Dear colleague,

A long coherent row with free ends keeps a barrier against the entry of misfit dislocations up to a misfit $\pi/2$ times the one at which a dislocation first lowers its energy. I derive this for you as a worked problem on Cu rows on Ni(001), in the Frank--van der Merwe model.

\section*{The problem}

Take a Cu island on Ni(001) as a set of independent close-packed rows along $[110]$, each ending at free island edges. The atoms of a row move along it, with positions $x_n$, and neighbours are joined by springs of stiffness $\mu$ and natural length $b$. The substrate is rigid and supplies a sinusoidal potential of period $a$ and trough-to-crest height $W$ per atom. The energy of one row is
\begin{equation}
E=\frac{\mu}{2}\sum_n (x_{n+1}-x_n-b)^2+\frac{W}{2}\sum_n\left(1-\cos\frac{2\pi x_n}{a}\right).
\label{eq:chain}
\end{equation}
Define the misfit as $f=(b-a)/a$ and take it positive, so that a row in registry is compressed. Write $x_n=a(n+\zeta_n)$. Call the row coherent when every atom stays in its own well, $|\zeta_n|<1/2$, and count one dislocation wherever $\zeta$ rises through a half-integer. Treat $n$ as continuous, which presupposes that $\zeta$ changes little from one atom to the next, and work with static energies, without thermal motion.

Assume that a spring has the stiffness of a bar of bulk fcc Cu under uniaxial stress along $[110]$, with length $b$ and the cross-section of one row. For Cu use the compiled room-temperature values (Blaschke) $C_{11}=168.3$~GPa, $C_{12}=121.2$~GPa and $C_{44}=75.7$~GPa. The other parameters are assumed round values: $a=0.25$~nm, $f=0.025$ and $W=0.1$~eV. The numbers that rest on them belong to the model and are not properties of the two metals.

\begin{enumerate}
\item[(a)] Find $\mu$ and the length $l_0$, counted in atomic spacings, that sets the width of a dislocation.
\item[(b)] For a long row, find the equilibrium critical misfit $f_c$, above which a dislocation lowers the energy.
\item[(c)] Find the barrier to entry through a free end and the misfit $f_{ms}$ at which it vanishes. Show what happens above $f_{ms}$.
\item[(d)] Evaluate these results for an island one layer high.
\item[(e)] Let the island be $m$ layers high, and assume that the $m$ atoms of each column share one displacement, with the lowest of them feeling the substrate. Find the heights that correspond to $f_c$ and $f_{ms}$, and the barriers for $m=10$, $20$ and $30$. For $m=40$ and a length of $N=1000$ spacings, find a lower bound on the number of dislocations in a static state.
\end{enumerate}

\section*{The solution}

\subsection*{(a) Stiffness and dislocation width}

A uniaxial stress $\sigma$ along $[110]$ has the components $\sigma_{11}=\sigma_{22}=\sigma_{12}=\sigma/2$ in the cubic axes. Hooke's law gives the tensor strains
\begin{equation}
\varepsilon_{11}=\varepsilon_{22}=\frac{C_{11}\,\sigma}{2(C_{11}-C_{12})(C_{11}+2C_{12})},\qquad
\varepsilon_{12}=\frac{\sigma}{4C_{44}} .
\end{equation}
The strain along the row is $(\varepsilon_{11}+\varepsilon_{22})/2+\varepsilon_{12}=\sigma/Y$, so that Young's modulus $Y$ follows from
\begin{equation}
\frac{1}{Y}=\frac{C_{11}}{2(C_{11}-C_{12})(C_{11}+2C_{12})}+\frac{1}{4C_{44}}
=\frac{1}{230\ \mathrm{GPa}}+\frac{1}{303\ \mathrm{GPa}} ,
\end{equation}
which gives $Y=131$~GPa. In an fcc crystal of nearest-neighbour distance $b$, the rows of a (001) layer lie $b$ apart and the layers lie $b/\sqrt2$ apart. One row therefore has the cross-section $A=b^2/\sqrt2$. With $b=a(1+f)=0.256$~nm,
\begin{equation}
\mu=\frac{YA}{b}=\frac{(131\ \mathrm{GPa})(0.256\ \mathrm{nm})}{\sqrt2}=23.7\ \mathrm{N/m},
\end{equation}
and the elastic energy scale is $\mu a^2=9.24$~eV.

In terms of $\zeta$, a spring is stretched by $a(\zeta_{n+1}-\zeta_n-f)$ and an atom has the substrate energy $W\sin^2\pi\zeta_n$. With $\zeta'=d\zeta/dn$ in place of the difference, Eq.~(\ref{eq:chain}) becomes
\begin{equation}
E=\frac{\mu a^2}{2}\int\left[(\zeta'-f)^2+\frac{\sin^2\pi\zeta}{l_0^2}\right]dn,
\qquad l_0=\sqrt{\frac{\mu a^2}{2W}} .
\label{eq:cont}
\end{equation}
This defines $l_0$, a pure number. For your row,
\begin{equation}
l_0=\sqrt{\frac{9.24\ \mathrm{eV}}{2\times 0.1\ \mathrm{eV}}}=6.80,
\end{equation}
or $l_0a=1.70$~nm as a length.

Varying Eq.~(\ref{eq:cont}) and integrating by parts gives an interior term and a boundary term proportional to $(\zeta'-f)\,\delta\zeta$. At a free end $\delta\zeta$ is arbitrary, so a static state obeys
\begin{equation}
\zeta''=\frac{\pi}{2l_0^2}\sin2\pi\zeta,\qquad \zeta'=f\ \text{ at each end}.
\label{eq:static}
\end{equation}
The tension in the row is $\mu a(\zeta'-f)$, and the end condition says that it vanishes at the island edge.

\subsection*{(b) The equilibrium critical misfit}

By a long row I mean one whose ends can be treated separately. Let it occupy $n\le0$, with $\zeta\to0$ as $n\to-\infty$, and let $s=\zeta(0)$ be the outward displacement of its end in units of $a$. Subtract the energy $E_{\mathrm{reg}}$ of the row in registry, $\zeta\equiv0$, and complete the square:
\begin{equation}
\begin{aligned}
E-E_{\mathrm{reg}}&=\frac{\mu a^2}{2}\int_{-\infty}^{0}\left[\zeta'^2+\frac{\sin^2\pi\zeta}{l_0^2}\right]dn-\mu a^2fs\\
&=\frac{\mu a^2}{2}\int_{-\infty}^{0}\left(\zeta'-\frac{|\sin\pi\zeta|}{l_0}\right)^2dn+U(s).
\end{aligned}
\label{eq:square}
\end{equation}
The cross term is a total derivative, so $U$ is fixed by the end displacement:
\begin{equation}
U(s)=\mu a^2\int_0^s\left(\frac{|\sin\pi z|}{l_0}-f\right)dz .
\label{eq:Uint}
\end{equation}
No profile with end displacement $s$ has an energy below $U(s)$. For $0<s<1$ this bound is reached by the solution of $\zeta'=\sin(\pi\zeta)/l_0$,
\begin{equation}
\zeta(n)=\frac{2}{\pi}\arctan e^{\pi(n-n_0)/l_0},\qquad \tan\frac{\pi s}{2}=e^{-\pi n_0/l_0}.
\label{eq:kink}
\end{equation}
This is a dislocation centred at $n_0$, where $\zeta=1/2$ and the slope has its largest value, $1/l_0$. For $s<1/2$ the centre lies beyond the end and the row is coherent. At $s=1/2$ the centre crosses the end, and as $s\to1$ it recedes into the interior. You can thus use $s$ as the coordinate of the entry process.

Carrying out the integral in Eq.~(\ref{eq:Uint}) for $0\le s\le1$ gives
\begin{equation}
U(s)=\frac{E_0}{2}\left(1-\cos\pi s-\pi ps\right),\qquad
p=fl_0,\qquad E_0=\frac{2\mu a^2}{\pi l_0}=\frac{4Wl_0}{\pi}.
\label{eq:U}
\end{equation}
The integrand of Eq.~(\ref{eq:Uint}) has period one. Adding a dislocation deep inside, with the end returned to the same position within the next well, therefore changes the energy by
\begin{equation}
E_d=U(s+1)-U(s)=E_0\left(1-\frac{\pi p}{2}\right).
\label{eq:Ed}
\end{equation}
This changes sign at $p=2/\pi$, so the equilibrium critical misfit is
\begin{equation}
f_c=\frac{2}{\pi l_0}.
\label{eq:fc}
\end{equation}

\subsection*{(c) The barrier and the metastability limit}

The slope of the energy along the entry path is
\begin{equation}
\frac{dU}{ds}=\frac{\pi E_0}{2}\left(\sin\pi s-p\right).
\label{eq:slope}
\end{equation}
It vanishes where $\sin(\pi s)/l_0=f$, which is the free-end condition of Eq.~(\ref{eq:static}) for the profile (\ref{eq:kink}). For $p<1$ there are two such points,
\begin{equation}
s_1=\frac{\arcsin p}{\pi},\qquad s_2=1-s_1 .
\label{eq:roots}
\end{equation}
The curvature of $U$ has the sign of $\cos\pi s$. Hence $s_1<1/2$ is a minimum, the coherent row with a relaxed edge, and $s_2>1/2$ is a maximum.

Any continuous motion that adds a dislocation carries the end from $s_1$ to $1+s_1$ and so passes through $s_2$. By Eq.~(\ref{eq:square}) the energy there is at least $U(s_2)$, and the profiles (\ref{eq:kink}) cross at that value. The barrier is therefore $\Delta E=U(s_2)-U(s_1)$. Inserting $\cos\pi s_1=-\cos\pi s_2=\sqrt{1-p^2}$ and $\pi(s_2-s_1)=2\arccos p$ gives
\begin{equation}
\Delta E=E_0\,g(p),\qquad g(p)=\sqrt{1-p^2}-p\arccos p .
\label{eq:barrier}
\end{equation}
Since $g(0)=1$, $g(1)=0$ and $dg/dp=-\arccos p$, the barrier falls steadily with misfit at fixed $\mu$ and $W$, and it is positive for every $p<1$. At the equilibrium critical misfit it is still $0.211\,E_0$. At $p=1$ the minimum and the maximum merge at $s=1/2$, and the barrier is gone. The metastability limit is
\begin{equation}
f_{ms}=\frac{1}{l_0}=\frac{\pi}{2}\,f_c .
\label{eq:fms}
\end{equation}
Between $f_c$ and $f_{ms}$ the coherent row is a local minimum of the energy, although a dislocation would lower that energy. Close to the limit, $\arccos p\simeq\sqrt{2(1-p)}$, and integrating $dg/dp$ from $p=1$ gives, to leading order,
\begin{equation}
\Delta E\simeq\frac{2\sqrt2}{3}\,E_0\left(1-\frac{f}{f_{ms}}\right)^{3/2}.
\end{equation}

You can also read Eq.~(\ref{eq:slope}) as a balance of forces. The compressed interior pushes the end region outward with the force $\mu af$. The substrate holds it back with the force $\mu a\sin(\pi s)/l_0$, whose largest value is $\mu a/l_0=\sqrt{2\mu W}$. The push reaches this value when $\mu a^2f^2/2=W$, that is, when the strain energy per atom equals the height of the substrate potential.

For $f>f_{ms}$, Eq.~(\ref{eq:slope}) is negative at every $s$. The energy then decreases along the whole entry path, and a dislocation enters from the end spontaneously, with no activation energy.

The barrier $\Delta E$ outlasts the energy cost $E_d$ of a dislocation, as you can see in the figure, where both are plotted in units of $E_0$ against $p=fl_0$ at fixed $\mu$ and $W$. Both start from $E_0$ at zero misfit, but $E_d$ turns negative at $f_c$, where the barrier is still $0.211\,E_0$. The barrier reaches zero only at $f_{ms}=(\pi/2)f_c$, and between the two marked misfits the coherent row is metastable.

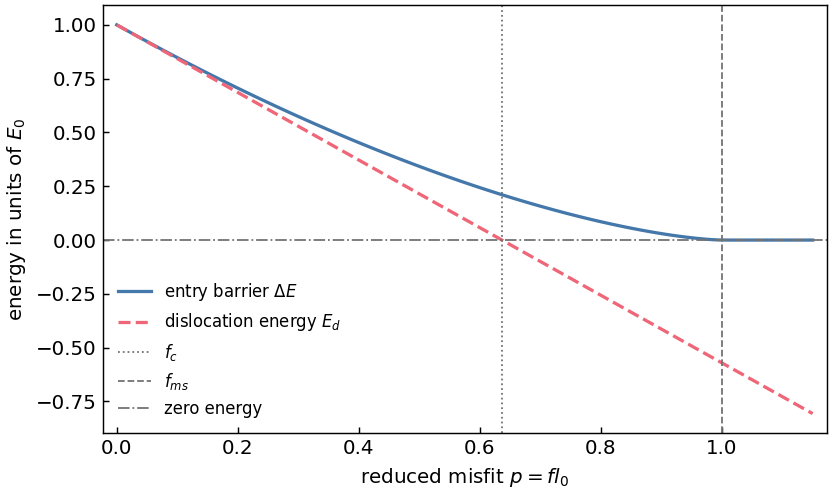

To see where this leads in a row of finite length $N$, multiply Eq.~(\ref{eq:static}) by $2\zeta'$ and integrate. The quantity $\zeta'^2-\sin^2(\pi\zeta)/l_0^2$ is constant along the row, and its value at a free end is at least $f^2-1/l_0^2$, which is now positive. Thus $\zeta'$ cannot vanish, and it keeps the positive sign that it has at the ends. Every static state then satisfies
\begin{equation}
\zeta'\ge\sqrt{f^2-\frac{1}{l_0^2}},\qquad
\zeta(0)-\zeta(-N)\ge N\sqrt{f^2-\frac{1}{l_0^2}} .
\label{eq:slip}
\end{equation}
A coherent row has $\zeta(0)-\zeta(-N)<1$. For any $f>f_{ms}$, a row with $N\ge(f^2-1/l_0^2)^{-1/2}$ consequently has no coherent static state.

\subsection*{(d) One layer}

With $l_0=6.80$, Eqs.~(\ref{eq:fc}) and (\ref{eq:fms}) give
\begin{equation}
f_c=0.0937,\qquad f_{ms}=0.147.
\end{equation}
The assumed misfit $f=0.025$ lies below both, with $p=0.170$. The interior pushes with $\mu af=0.924$~eV/nm, while the substrate can hold up to $\sqrt{2\mu W}=5.44$~eV/nm. By Eq.~(\ref{eq:roots}) the edge atom sits $as_1=0.0136$~nm outward of the bottom of its well. By Eq.~(\ref{eq:kink}) this displacement dies away into the island with the decay length $l_0a/\pi=0.541$~nm.

The energies per row follow from Eqs.~(\ref{eq:U}), (\ref{eq:Ed}) and (\ref{eq:barrier}):
\begin{equation}
\begin{aligned}
E_0&=\frac{4}{\pi}\,(0.1\ \mathrm{eV})(6.80)=0.865\ \mathrm{eV},\\
E_d&=(0.865\ \mathrm{eV})(0.733)=0.634\ \mathrm{eV},\\
\Delta E&=(0.865\ \mathrm{eV})(0.748)=0.647\ \mathrm{eV}.
\end{aligned}
\end{equation}
Since $E_d>0$, the single layer is stable against a dislocation. One that is already present can leave over the same maximum of $U$, at the cost $\Delta E-E_d=12.5$~meV.

\subsection*{(e) Several layers}

With rigid columns, $m$ springs act in parallel while the substrate energy per column stays the same. All the formulas carry over with $\mu\to m\mu$, so that the width becomes $l_m=l_0\sqrt m$, where $l_0$ keeps its single-layer value, and $p=fl_m$. Growth at fixed misfit thus raises $p$. The conditions $p=2/\pi$ and $p=1$ give
\begin{equation}
m_c=\frac{4}{\pi^2f^2l_0^2}=14.0,\qquad
m_{ms}=\frac{1}{f^2l_0^2}=34.6.
\end{equation}
Counted with the unstrained layer spacing $b/\sqrt2$, these heights are $2.54$~nm and $6.28$~nm. Their ratio is $\pi^2/4$, whatever values you choose for $\mu$, $W$ and $f$.

The energy scale is now $E_0=4Wl_m/\pi=4Wp/(\pi f)$, and the energies per stack of rows are as follows.

\begin{center}
\begin{tabular}{ccccc}
\hline
$m$ & $l_m$ & $p$ & $E_d$ (eV) & $\Delta E$ (eV)\\
\hline
$1$ & $6.80$ & $0.170$ & $0.634$ & $0.647$\\
$10$ & $21.5$ & $0.537$ & $0.427$ & $0.832$\\
$20$ & $30.4$ & $0.760$ & $-0.749$ & $0.435$\\
$30$ & $37.2$ & $0.931$ & $-2.19$ & $0.0821$\\
\hline
\end{tabular}
\end{center}

The first two islands are stable against a dislocation, and the last two are metastable. At fixed $f$ the barrier is proportional to $p\,g(p)$, whose derivative is $\sqrt{1-p^2}-2p\arccos p$. Because $\sqrt{1-p^2}<\arccos p$ for $p<1$, this derivative is negative for $1/2<p<1$, a range that includes the whole metastable interval. Each added layer in that interval lowers the barrier, from $0.683$~eV at $m_c$ to zero at $m_{ms}$.

For $m=40$ you have $l_m=43.0$ and $p=1.07$, beyond the limit. Over $N=1000$ spacings, a length of $250$~nm, Eq.~(\ref{eq:slip}) with $l_m$ in place of $l_0$ requires $\zeta$ to rise by at least $9.15$. Every static state of this island therefore holds at least $9$ dislocations along each stack of rows.

In this model, then, your long island is stable in its coherent state up to $14$ layers, remains coherent behind a barrier from $15$ to $34$ layers, and takes in dislocations through its free edges spontaneously from $35$ layers on.